# Oxygen-coverage rate law for etching a carbon hard mask

## 1. Premises and conventions

An amorphous carbon film is etched in an oxygen-argon inductive plasma through openings in an inorganic cap. The etch rate of a surface element is the speed at which it recedes along its own normal into the film. Fluxes count particles per unit area of the receiving surface and unit time. The derivation rests on these premises.

1. The film is carbon alone, with $n_C$ atoms per unit volume. Its surface has $\sigma$ sites per unit area, each formed by one carbon atom.
2. A site is either free or oxidised, and an oxidised site holds one oxygen atom. The oxidised fraction is the coverage $\theta$, with $0\le\theta\le1$.
3. Oxygen atoms arrive with flux $J_O$. An atom that strikes a free site binds with probability $s$; an atom that strikes an oxidised site returns to the gas.
4. An oxidised site leaves as one CO molecule, which takes one carbon atom with it. The carbon atom beneath then forms a free site, so $\sigma$ stays constant while the surface recedes.
5. Thermal desorption is of first order, with rate constant $k_d$ per oxidised site. The thermal CO flux is therefore $K\theta$, where $K=\sigma k_d$ is its value at full coverage.
6. Ions arrive with flux $J_i$ at random positions. One ion releases $Y$ molecules of CO on average from a fully oxidised surface and $Y\theta$ at coverage $\theta$. For several ion species, $YJ_i$ stands for the sum $\sum_k Y_kJ_k$.
7. No other process adds or removes carbon or oxygen: bare carbon is not sputtered, ions bring no oxygen to the sites, and CO does not return.

Three abbreviations shorten the algebra:

$$a=sJ_O,\qquad b=YJ_i,\qquad c=K+b .$$

Here $a$ is the oxidation flux onto a fully free surface, and $c$ is the CO flux from a fully oxidised one. Both are taken as positive and constant in time.

## 2. Balance of oxidised sites

Per unit area there are $\sigma\theta$ oxidised sites. By premise 3, a fraction $1-\theta$ of the arriving oxygen atoms meets free sites, so oxidised sites form at the rate $a(1-\theta)$. By premises 5 and 6, they vanish at the rate $K\theta+b\theta=c\theta$. The balance is

$$\sigma\frac{d\theta}{dt}=a(1-\theta)-c\,\theta=a-(a+c)\theta. \tag{1}$$

The steady coverage makes the right side zero:

$$\theta_s=\frac{a}{a+c}=\frac{sJ_O}{sJ_O+K+YJ_i}. \tag{2}$$

To see whether the surface reaches this state, subtract it from the coverage. Since $a=(a+c)\theta_s$, equation (1) becomes

$$\frac{d(\theta-\theta_s)}{dt}=-\frac{\theta-\theta_s}{\tau},\qquad \tau=\frac{\sigma}{a+c}.$$

With the initial coverage $\theta_0$, the solution is

$$\theta(t)=\theta_s+(\theta_0-\theta_s)e^{-t/\tau}. \tag{3}$$

As $\tau$ is positive, every initial coverage relaxes to $\theta_s$.

## 3. From CO flux to etch rate

By premise 4, the carbon flux out of the film equals the CO flux $c\theta$. A layer of thickness $dh$ contains $n_C\,dh$ carbon atoms per unit area. Equating the atoms lost in the time $dt$ with the atoms in this layer gives

$$n_C\frac{dh}{dt}=c\,\theta. \tag{4}$$

In the steady state, equation (2) turns this into the rate law

$$\boxed{R=\frac{c\,\theta_s}{n_C}=\frac{1}{n_C}\,\frac{sJ_O\,(K+YJ_i)}{sJ_O+K+YJ_i}}\tag{5}$$

The numerator is a product of two fluxes and the denominator a sum of fluxes, so the quotient is a flux. Division by the volume density $n_C$ makes it a speed.

The start of the etch adds a bounded offset in depth. Inserting equation (3) into equation (4) and integrating from $0$ to $t$ gives

$$h(t)=Rt+\frac{c\tau}{n_C}(\theta_0-\theta_s)\left(1-e^{-t/\tau}\right).$$

Because $c\tau/\sigma=c/(a+c)=1-\theta_s$, the second term tends to

$$\delta=\frac{\sigma}{n_C}(1-\theta_s)(\theta_0-\theta_s). \tag{6}$$

Both brackets have magnitudes of at most one. Hence $|\delta|\le\sigma/n_C$: the offset never exceeds the thickness that holds one layer of sites.

### A second route through waiting times

The same law follows from the history of one site position. While the site is free, oxidation occurs at the constant rate $a/\sigma$, and the waiting time has the density $(a/\sigma)e^{-at/\sigma}$. Its mean is

$$\int_0^\infty t\,\frac{a}{\sigma}e^{-at/\sigma}\,dt=\frac{\sigma}{a}.$$

While the site is oxidised, release occurs at the rate $c/\sigma$, and the mean wait is $\sigma/c$. One cycle removes one carbon atom and lasts $\sigma/a+\sigma/c$ on average. By the renewal theorem for cycles of finite mean duration, the long-time number of cycles per unit time is the reciprocal of this mean. With $\sigma$ positions per unit area,

$$n_CR=\frac{\sigma}{\sigma/a+\sigma/c}=\frac{ac}{a+c},$$

which is equation (5) again.

## 4. Supply and release in series

The reciprocal of equation (5) separates the two steps:

$$\frac{1}{n_CR}=\frac{1}{sJ_O}+\frac{1}{K+YJ_i}. \tag{7}$$

Oxygen supply and CO release thus act like two resistances in series. Two limits follow:

- For $a\to\infty$ at fixed $c$, the coverage tends to one and $n_CR\to K+YJ_i$. Release sets the rate.
- For $c\to\infty$ at fixed $a$, the coverage tends to zero and $n_CR\to sJ_O$. Supply sets the rate.

Between the limits, let $m$ be the smaller and $M$ the larger of $a$ and $c$. Then $n_CR=mM/(m+M)$. Since $M/(m+M)$ lies between $1/2$ and $1$,

$$\frac{m}{2}\le n_CR<m .$$

The smaller flux therefore fixes the rate to within a factor of two.

Equation (7) also shows how to obtain the parameters from rates. At fixed $K$ and $YJ_i$, a plot of $1/(n_CR)$ against $1/J_O$ is a straight line with slope $1/s$ and intercept $1/(K+YJ_i)$. Intercepts at two ion fluxes, with $Y$ and $K$ unchanged, give two values of $K+YJ_i$. Their difference divided by the difference in $J_i$ is $Y$, and $K$ then follows by subtraction.

The relative response to each flux comes from

$$\ln R=\ln a+\ln c-\ln(a+c)-\ln n_C .$$

Differentiation with respect to $\ln a$ gives $1-a/(a+c)$; differentiation with respect to $\ln c$ gives $1-c/(a+c)$. As $c=K+b$, the chain rule splits the second response in the proportion $K:b$. Thus

$$\frac{\partial\ln R}{\partial\ln a}=1-\theta_s,\qquad
\frac{\partial\ln R}{\partial\ln K}=\theta_s\frac{K}{K+b},\qquad
\frac{\partial\ln R}{\partial\ln b}=\theta_s\frac{b}{K+b}. \tag{8}$$

The three responses add up to one, as they must when a common factor in all three fluxes multiplies $R$ by that factor. The first relation also makes the coverage accessible: if a small relative change in $J_O$ alone changes $R$ by the fraction $f$ of that relative change, then $\theta_s=1-f$.

## 5. Floor, wall and anisotropy

Further premises describe an opening in the cap. The ions travel along the wafer normal. The horizontal floor receives the fluxes $J_O$ and $J_i$, while a vertical wall receives no ions. The wall receives the oxygen flux $gJ_O$, with a constant $g$ in the range $0<g\le1$. The parameters $s$, $K$, $\sigma$ and $n_C$ are the same on both surfaces.

Equation (5) gives the floor rate $R_b$ directly. Replacing $a$ by $ga$ and $b$ by zero gives the wall rate $R_w$:

$$R_b=\frac{1}{n_C}\frac{a(K+b)}{a+K+b},\qquad
R_w=\frac{1}{n_C}\frac{gaK}{ga+K}. \tag{9}$$

Their ratio is

$$q=\frac{R_w}{R_b}=\frac{gK(a+K+b)}{(ga+K)(K+b)}. \tag{10}$$

The rate in equation (5) increases with both $a$ and $c$. The wall has $ga\le a$ and, for $b>0$, also $K<K+b$. Therefore $q<1$. The anisotropy, defined as $1-q$, is positive.

Ion bombardment alone does not fix its value. For vanishing oxygen supply, equation (10) gives $q\to g$. Both surfaces then consume oxygen as fast as they can bind it, and for $g=1$ the etch becomes isotropic despite the ions. For unlimited supply, $q\to K/(K+b)$, the ratio of the release fluxes. Between these limits the quotient rule gives

$$\frac{\partial q}{\partial a}=\frac{gK\,[K-g(K+b)]}{(K+b)(ga+K)^2}. \tag{11}$$

The square bracket has a fixed sign as $a$ varies. If $K<g(K+b)$, more oxygen raises the floor rate and the anisotropy together.

## 6. Undercut beneath the cap

The rate ratio also determines the profile of a long trench. Let $x$ point from the cap edge into the covered film and $z$ downward from the top of the film. The opening occupies $x<0$. The cap does not etch and lets no oxygen through. Vertical ions cannot reach $x>0$. Every exposed surface there, whatever its slope and position, is assumed to receive the oxygen flux $gJ_O$ and to have the same $s$, $K$, $\sigma$ and $n_C$ as the vertical wall, so it recedes at the speed $R_w$. Steady rates are used, and the etch stops when the floor reaches the film thickness $H$, at the time $t_H=H/R_b$.

The descending floor uncovers the edge point $(0,z')$ at the time $z'/R_b$. From there a front spreads at speed $R_w$ in all directions within the film. By Huygens' construction, the point $(x,z)$ is removed at the earliest arrival time,

$$t(x,z)=\min_{z'\ge0}\left[\frac{z'}{R_b}+\frac{\sqrt{x^2+(z-z')^2}}{R_w}\right]. \tag{12}$$

The bracket is convex in $z'$, so a stationary point is its minimum. Setting the derivative to zero gives

$$\frac{z-z'}{\sqrt{x^2+(z-z')^2}}=q,
\qquad z'=z-\frac{qx}{\sqrt{1-q^2}} .$$

If this $z'$ is not negative, insertion into equation (12) yields

$$t(x,z)=\frac{z}{R_b}+\frac{x\sqrt{1-q^2}}{R_w}.$$

Setting $t=t_H$ gives a straight wall,

$$x=\frac{q\,(H-z)}{\sqrt{1-q^2}},\qquad q^2H\le z\le H. \tag{13}$$

The lower bound on $z$ is the condition $z'\ge0$ evaluated on this line. The wall makes an angle $\alpha$ with the vertical, where $\tan\alpha=q/\sqrt{1-q^2}$ and hence $\sin\alpha=q$.

For $z<q^2H$ the stationary $z'$ is negative, and convexity places the minimum at $z'=0$. The front is then the arc $x^2+z^2=(qH)^2$. It meets the straight wall at $z=q^2H$. Along both parts $x$ decreases with depth, so the greatest undercut lies directly beneath the cap:

$$u=qH. \tag{14}$$

## 7. Wafer temperature for a permitted undercut

Let the desorption constant follow the Arrhenius law with constant prefactor $\nu$ and energy $E_d$:

$$K(T)=\sigma\nu\,e^{-E_d/k_BT}. \tag{15}$$

The parameters $s$, $Y$, $g$ and all arriving fluxes are held independent of the wafer temperature $T$. Define the apparent activation energy as $E=-k_B\,d\ln R/d(1/T)$. Since $d\ln K/d(1/T)=-E_d/k_B$, it equals $E_d\,\partial\ln R/\partial\ln K$. Equation (8), applied to floor and wall, gives

$$E_b=E_d\,\frac{a}{a+K+b}\,\frac{K}{K+b},\qquad
E_w=E_d\,\frac{ga}{ga+K}. \tag{16}$$

Suppose that an undercut $u_*$ is permitted. By equation (14) the permitted ratio is $q_*=u_*/H$, and $q_*<g$ is assumed. All denominators in equation (10) are positive, so $q\le q_*$ is equivalent to

$$gK(a+K+b)-q_*(ga+K)(K+b)\le0 .$$

Collecting powers of $K$ gives

$$(g-q_*)K^2+BK-q_*gab\le0,\qquad B=g(a+b)-q_*(ga+b). \tag{17}$$

The leading coefficient is positive and the constant term negative. The quadratic thus has one positive root $K_*$, and the inequality holds for $0<K\le K_*$. Multiplying the numerator and denominator of the usual root formula by $B+\sqrt{B^2+4(g-q_*)q_*gab}$ gives

$$K_*=\frac{2q_*gab}{B+\sqrt{B^2+4(g-q_*)q_*gab}}. \tag{18}$$

By equation (15), $K$ rises with temperature. For $K_*<\sigma\nu$, the undercut stays within its limit when

$$T\le T_*=\frac{E_d}{k_B\ln(\sigma\nu/K_*)}. \tag{19}$$

## 8. Numerical illustration

Consider a model carbon hard mask of thickness 400 nm in an oxygen-argon inductive plasma. The wafer is at 300 K and the ion current density is 30 A/m². The permitted undercut is 5 nm. All ions carry one elementary charge. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Oxygen-atom flux $J_O$ | 5 × 10¹⁷ cm⁻² s⁻¹ |
| Binding probability $s$ | 0.05 |
| CO yield $Y$ per ion | 2 |
| Wall-to-floor oxygen flux ratio $g$ | 0.8 |
| Carbon density $n_C$ | 10²³ cm⁻³ |
| Site density $\sigma$ | 2 × 10¹⁵ cm⁻² |
| Desorption prefactor $\nu$ | 10¹³ s⁻¹ |
| Desorption energy $E_d$ | 0.8 eV |

**Fluxes.** Division of the current density by the elementary charge gives $J_i=$ 1.87 × 10¹⁶ cm⁻² s⁻¹. The three fluxes in the rate law are then

- $a=sJ_O=$ 2.50 × 10¹⁶ cm⁻² s⁻¹,
- $b=YJ_i=$ 3.74 × 10¹⁶ cm⁻² s⁻¹,
- $K=$ 7.27 × 10¹⁴ cm⁻² s⁻¹, from equation (15).

**Coverages and rates.** The steady coverage is 0.396 on the floor and 0.965 on the wall. Equation (9) gives $R_b=$ 1.51 nm/s and $R_w=$ 0.0702 nm/s, so $q=$ 0.0464. The floor reaches the bottom of the film after 265 s. The starting offset in floor depth is at most $\sigma/n_C=$ 0.200 nm.

**Undercut.** Equation (14) gives $u=$ 18.6 nm, which exceeds the permitted value.

**Correction by cooling.** The permitted ratio is $q_*=$ 0.0125. Equation (18) gives $K_*=$ 1.90 × 10¹⁴ cm⁻² s⁻¹, and equation (19) gives $T_*=$ 287.5 K. The model wafer must therefore be cooled by at least 12.5 K.

The calculated undercut $u=qH$ is compared with the permitted 5 nm as the wafer temperature varies, with the film thickness held at 400 nm, the ion current density at 30 A/m² and the assumed parameters at their tabulated values. The curve rises ever more steeply with temperature and crosses the permitted value at $T_*=$ 287.5 K.

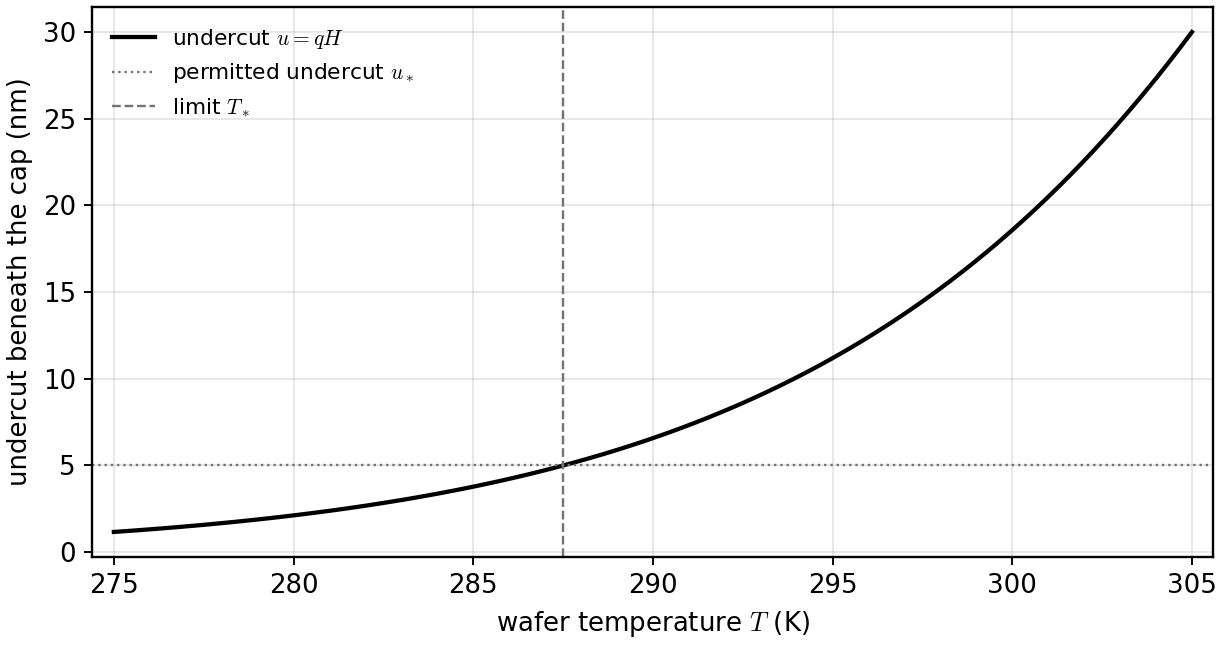

Cooling slows the floor far less than the wall because the apparent activation energy of the floor is far below that of the wall: at the initial temperature, equation (16) gives $E_b=$ 0.00603 eV and $E_w=$ 0.772 eV. At $T_*$ the floor rate is 1.50 nm/s, a reduction of 0.56 %, while the undercut falls to the permitted 5 nm. These values belong to the model with the parameters listed above.